\textbf{Lecturer:} A layer of amorphous silicon, its regrowth retarded by fluorine, lies on a crystalline seed and is annealed at $650\,^{\circ}\mathrm{C}$. The seed grows into the layer with a planar front, while randomly oriented grains nucleate ahead of it and take part of the volume. We want the speed $v$ of the front, the nucleation rate $I$, and the equivalent epitaxial thickness $H$, defined as the final epitaxial volume per unit area of seed. Our readings are made for the exercise and rounded as data are. After complete crystallisation, a fraction $f$ of the plane at distance $x$ from the seed is epitaxial:

\begin{center}
\begin{tabular}{ccc}
$i$ & $x_i$ (nm) & $f_i$ \\
\hline
1 & 75 & 0.87 \\
2 & 100 & 0.60 \\
3 & 125 & 0.32 \\
4 & 150 & 0.08
\end{tabular}
\end{center}

Each fraction has the standard error $\sigma_f=0.02$. A second piece of the same layer, annealed for $t_0=600$ s with standard error $\sigma_t=10$ s, shows the flat parts of its front at $x_0=54$ nm with standard error $\sigma_x=2$ nm. In addition, all distances, $x_0$ included, are read with one common scale factor $1+\varepsilon$, where $\varepsilon$ has mean zero and standard deviation $s=0.02$. These errors are mutually independent, and the four tabulated distances have no further error.

\textbf{Student:} None of those readings counts a nucleus. You cannot get a nucleation rate from them without a model.

\textbf{Lecturer:} Here are the premises. The amorphous layer fills the half-space $x>0$. At time $t=0$ it contains no grains, and the front starts from $x=0$. Nuclei of zero initial size appear as a Poisson process, at a steady rate $I$ per unit amorphous volume. Every boundary between crystal and amorphous material advances along its normal at the same speed $v$, whether it belongs to a grain or to the seed. Boundaries between crystals do not move, and crystallisation does not change the volume. The fluorine is uniform and stays so, and it acts through the constant values of $v$ and $I$. What we infer will be the parameters of this model.

\textbf{Student:} Even that looks intractable. Grains collide with one another, and a grain that never touches my point may still sit between it and the seed and block the front.

\textbf{Lecturer:} The equal speeds dispose of both difficulties. Take a point $P$ at distance $x$ from the seed. Without obstacles the front would reach it at time $x/v$, and a grain born at time $\tau$ at distance $d$ from $P$ would reach it at $\tau+d/v$. Obstacles cannot make either arrival earlier. Let $A$ be the source with the earliest unobstructed arrival at $P$. Suppose a competitor reached some point $Q$ on the straight path from $A$ to $P$ before $A$ did. Continuing from $Q$ at the same speed, it would be at $P$ first, so by the triangle inequality its unobstructed arrival would precede that of $A$. This contradicts the choice of $A$. The path is therefore free, and $P$ belongs to $A$.

\textbf{Student:} But the rate is per amorphous volume, and that volume shrinks. You need its history before you can count nuclei.

\textbf{Lecturer:} Scatter nucleation events at the rate $I$ over the whole half-space, and call those that fall in crystal fictitious. The birthplace of a fictitious event has already been reached by another source. By the argument just given, with $Q$ at that birthplace, the event is not the earliest at any point. Including such events thus leaves the final structure unchanged.

An event at time $\tau$ beats the front to $P$ if $d<x-v\tau$. It must lie in a ball of that radius about $P$, and the ball extends from depth $v\tau$ to depth $2x-v\tau$, inside the half-space. The mean number of events that beat the front is
\begin{equation}
y(x)=I\int_0^{x/v}\frac{4\pi}{3}(x-v\tau)^3\,d\tau=\frac{\pi I x^4}{3v}.
\label{eq:count}
\end{equation}
The point is epitaxial if there is no such event. The Poisson probability of that is $e^{-y}$, so
\begin{equation}
f(x)=\exp\left(-\frac{\pi I x^4}{3v}\right)=e^{-(x/\ell)^4},
\qquad
\ell=\left(\frac{3v}{\pi I}\right)^{1/4}.
\label{eq:profile}
\end{equation}
Summing the epitaxial volume over all planes, with the substitution $x=\ell y^{1/4}$, gives
\begin{equation}
H=\int_0^\infty f\,dx=\frac{\ell}{4}\int_0^\infty y^{-3/4}e^{-y}\,dy
=\Gamma\!\left(\tfrac54\right)\left(\frac{3v}{\pi I}\right)^{1/4},
\label{eq:thickness}
\end{equation}
where $\Gamma(5/4)=\Gamma(1/4)/4=0.9064$. The epitaxial thickness is finite although the supply of amorphous material is unlimited.

\textbf{Student:} You have used an infinitely thick layer to interpret readings at finite depths.

\textbf{Lecturer:} The largest ball ends at depth $2x$. Equation~\eqref{eq:profile} therefore also holds at depth $x$ in a layer at least $2x$ thick, provided its free surface starts no grains. Our deepest reading requires 300 nm. The thickness $H$ refers to the half-space.

\textbf{Student:} Then four fractions should be plenty for two unknowns. Why do we need the timed anneal?

\textbf{Lecturer:} Because $I$ and $v$ enter Eq.~\eqref{eq:profile} as a ratio. Multiplying both by the same factor amounts to changing the unit of time, and the statistics of the final structure stay the same.

\textbf{Student:} I could count the grains far from the seed. Surely that measures $I$ separately.

\textbf{Lecturer:} Try it. Far from the seed, a point is still amorphous at time $t$ if no grain has reached it. The count in Eq.~\eqref{eq:count} applies with $x$ replaced by $vt$, so the amorphous fraction is $e^{-(vt/\ell)^4}$. Real nuclei form in that fraction, and their final number per volume is
\begin{equation}
n=I\int_0^\infty e^{-(vt/\ell)^4}\,dt=\frac{IH}{v}=\frac{3\,\Gamma(5/4)}{\pi\ell^3}.
\label{eq:grains}
\end{equation}
You have measured $\ell$ again. To separate the parameters we need a time. The flat parts of the front have moved unobstructed, so $x_0=vt_0$, and the inversion reads
\begin{equation}
v=\frac{x_0}{t_0},\qquad I=\frac{3v}{\pi\ell^4},\qquad H=\Gamma\!\left(\tfrac54\right)\ell .
\label{eq:inverse}
\end{equation}

\textbf{Student:} All right. Each row gives $y_i=-\ln f_i$ and hence an estimate $\ell_i=x_i y_i^{-1/4}$. The fractions have equal errors, so I would take the plain average.

\textbf{Lecturer:} Equal errors in $f$ give unequal errors in $\ell$. We propagate all errors to first order, and we set the common scale factor aside for the moment. Since $\delta y=-\delta f/f$,
\begin{equation}
\delta\ln\ell_i=-\frac{\delta y_i}{4y_i}=\frac{\delta f_i}{4f_iy_i},
\qquad
\sigma_i=\frac{\sigma_f}{4f_iy_i},
\label{eq:single}
\end{equation}
where $\sigma_i$ is the relative standard error of $\ell_i$. The product $fy=ye^{-y}$ has the derivative $(1-y)e^{-y}$ and peaks at $y=1$. The most informative depth is therefore $x=\ell$, where one reading gives a relative error of $e\sigma_f/4$, or 1.4\%. Our rows yield:

\begin{center}
\begin{tabular}{cccc}
$i$ & $y_i$ & $\ell_i$ (nm) & $\sigma_i$ (\%) \\
\hline
1 & 0.139 & 122.8 & 4.1 \\
2 & 0.511 & 118.3 & 1.6 \\
3 & 1.14 & 121.0 & 1.4 \\
4 & 2.53 & 119.0 & 2.5
\end{tabular}
\end{center}

Now minimise $\chi^2=\sum_i\sigma_i^{-2}\ln^2(\ell_i/\ell)$. Setting its derivative with respect to $\ln\ell$ to zero gives a weighted mean of logarithms. Call the error of that mean $\eta$; adding the independent variances with the squared weights gives its standard deviation $\sigma_\eta$:
\begin{equation}
\ln\frac{\ell}{x_1}=\frac{\sum_i\sigma_i^{-2}\ln(\ell_i/x_1)}{\sum_i\sigma_i^{-2}},
\qquad
\sigma_\eta=\Bigl(\sum_i\sigma_i^{-2}\Bigr)^{-1/2}.
\label{eq:mean}
\end{equation}
The result is $\ell=119.9$ nm, with $\sigma_\eta=0.94\%$. The minimum is $\chi^2=1.5$, below the expectation of 3 for four readings and one fitted parameter.

\textbf{Student:} You imposed the fourth power, though. Suppose all the grains were present from the start and none formed later. There would be no rate to infer, and the epitaxial fraction would still fall with depth.

\textbf{Lecturer:} The data can test that. With $n_0$ randomly placed nuclei per volume at $t=0$, the count involves the single ball of radius $x$, so $y=4\pi n_0x^3/3$. The power is 3 instead of 4. Leave it free, as $y\propto x^m$, and fit a straight line to $\ln y_i$ against $\xi_i=\ln(x_i/x_1)$. The standard error of $\ln y_i$ is $4\sigma_i$, so the weights are $W_i=(4\sigma_i)^{-2}$. With $\bar\xi$ the weighted mean of the $\xi_i$, least squares gives
\begin{equation}
m=\frac{\sum_iW_i(\xi_i-\bar\xi)\ln y_i}{\sum_iW_i(\xi_i-\bar\xi)^2},
\qquad
\sigma_m=\Bigl[\sum_iW_i(\xi_i-\bar\xi)^2\Bigr]^{-1/2}.
\label{eq:slope}
\end{equation}
The common scale factor cancels in $\xi_i$. We find $m=3.98\pm0.22$. This is within one standard error of 4 and lies 4.5 standard errors above 3, so the readings favour steady nucleation over your alternative.

The distance $x$ from the seed is varied in the plot, which compares our readings of $f$ with the profile $e^{-(x/\ell)^4}$ for $\ell=119.9$ nm and with the best fit for $m=3$, made with the same weights. The fourth power passes within $\sigma_f=0.02$ of every reading. Your third power falls too gently, passing below the shallowest reading and above the deepest by several standard errors.

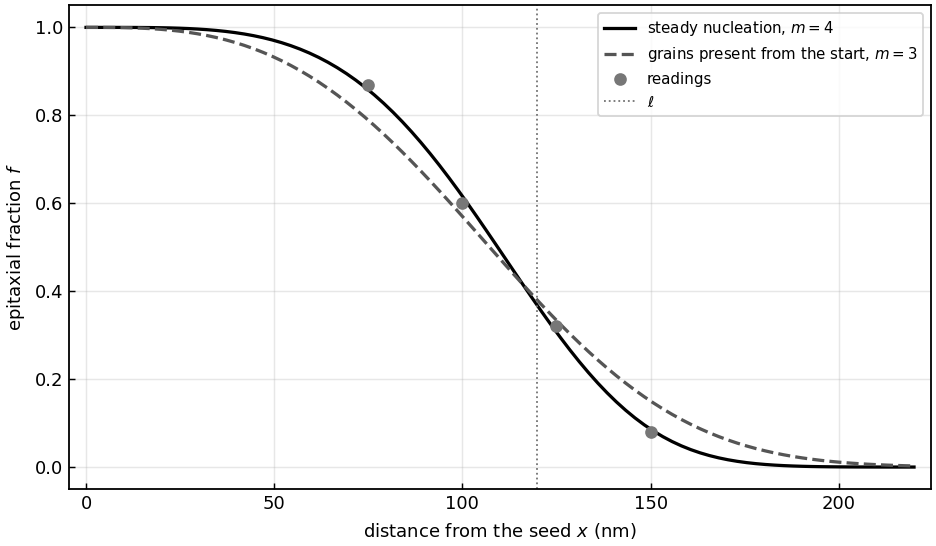

\textbf{Student:} Then Eq.~\eqref{eq:inverse} gives $v=0.090$ nm/s and $I=0.42\ \mu\mathrm{m}^{-3}\,\mathrm{s}^{-1}$. For the error of $I$, I would include the scale error in both $v$ and $\ell$, then add the relative error of $v$ and four times that of $\ell$ in quadrature. That makes 9.9\%.

\textbf{Lecturer:} Adding in quadrature requires uncorrelated errors, but the same scale factor stretches $x_0$ and $\ell$. Write everything in terms of the independent errors:
\begin{equation}
\begin{aligned}
\delta\ln v&=\frac{\delta x_0}{x_0}-\frac{\delta t_0}{t_0}+\varepsilon,\\
\delta\ln\ell&=\eta+\varepsilon,\\
\delta\ln I&=\delta\ln v-4\,\delta\ln\ell
=\frac{\delta x_0}{x_0}-\frac{\delta t_0}{t_0}-4\eta-3\varepsilon .
\end{aligned}
\label{eq:linear}
\end{equation}
The coefficient $-3$ reflects the fact that $I$ is a rate per volume. With the abbreviation $r^2=(\sigma_x/x_0)^2+(\sigma_t/t_0)^2$, the variances are
\begin{equation}
\left(\frac{\sigma_v}{v}\right)^2=r^2+s^2,
\qquad
\left(\frac{\sigma_I}{I}\right)^2=r^2+16\sigma_\eta^2+9s^2 .
\label{eq:variance}
\end{equation}
Your sum contains $17s^2$ in place of $9s^2$. It omits the covariance $s^2$ between $\ln v$ and $\ln\ell$, which contributes $-8s^2$. The relative errors are 4.5\% for $v$ and 8.2\% for $I$.

\textbf{Student:} Since $H$ depends on both $v$ and $I$, it must inherit the error of the timed anneal as well.

\textbf{Lecturer:} That error cancels. From Eqs.~\eqref{eq:thickness} and \eqref{eq:linear},
\begin{equation}
\delta\ln H=\tfrac14\left(\delta\ln v-\delta\ln I\right)=\eta+\varepsilon,
\qquad
\left(\frac{\sigma_H}{H}\right)^2=\sigma_\eta^2+s^2 .
\label{eq:errorH}
\end{equation}
A wrong time changes the inferred $v$ and $I$ by the same factor and leaves their ratio alone. The relative error of $H$ is 2.2\%, smaller than that of either parameter. Altogether,
\begin{equation}
\begin{aligned}
v&=(0.090\pm0.004)\ \mathrm{nm\,s^{-1}},\\
I&=(0.42\pm0.03)\ \mu\mathrm{m}^{-3}\,\mathrm{s}^{-1},\\
H&=(108.7\pm2.4)\ \mathrm{nm}.
\end{aligned}
\label{eq:result}
\end{equation}
Your grain count now becomes a prediction. Equation~\eqref{eq:grains} gives $n=(502\pm33)\ \mu\mathrm{m}^{-3}$, with three times the relative error of $H$, because $n\propto\ell^{-3}$.

\textbf{Student:} To improve $I$, I would measure more fractions, since their error enters with the factor four.

\textbf{Lecturer:} Compare the three contributions in Eq.~\eqref{eq:variance}: $r$ is 4.1\%, $4\sigma_\eta$ is 3.8\%, and $3s$ is 6.0\%. The scale term is the largest. Error-free fractions would still leave 7.2\% in $I$, whereas halving $s$ with the present fractions gives 6.3\%. Calibrating the length scale gains more.

\textbf{Student:} And does the limited thickness show that fluorine promotes nucleation?

\textbf{Lecturer:} It does not, because our readings belong to one fluorine content. By Eq.~\eqref{eq:thickness}, halving $v$ at fixed $I$ lowers $H$ to 91 nm, and doubling $I$ at fixed $v$ does the same. Distinguishing the two takes a profile and a timed reading at each fluorine content. What the present readings do fix is the change needed for a prescribed thickness $H_*$: the ratio $I/v$ must fall by the factor $(H_*/H)^4$, whose relative error is $4\sigma_H/H$. For $H_*=200$ nm that factor is $11.5\pm1.0$.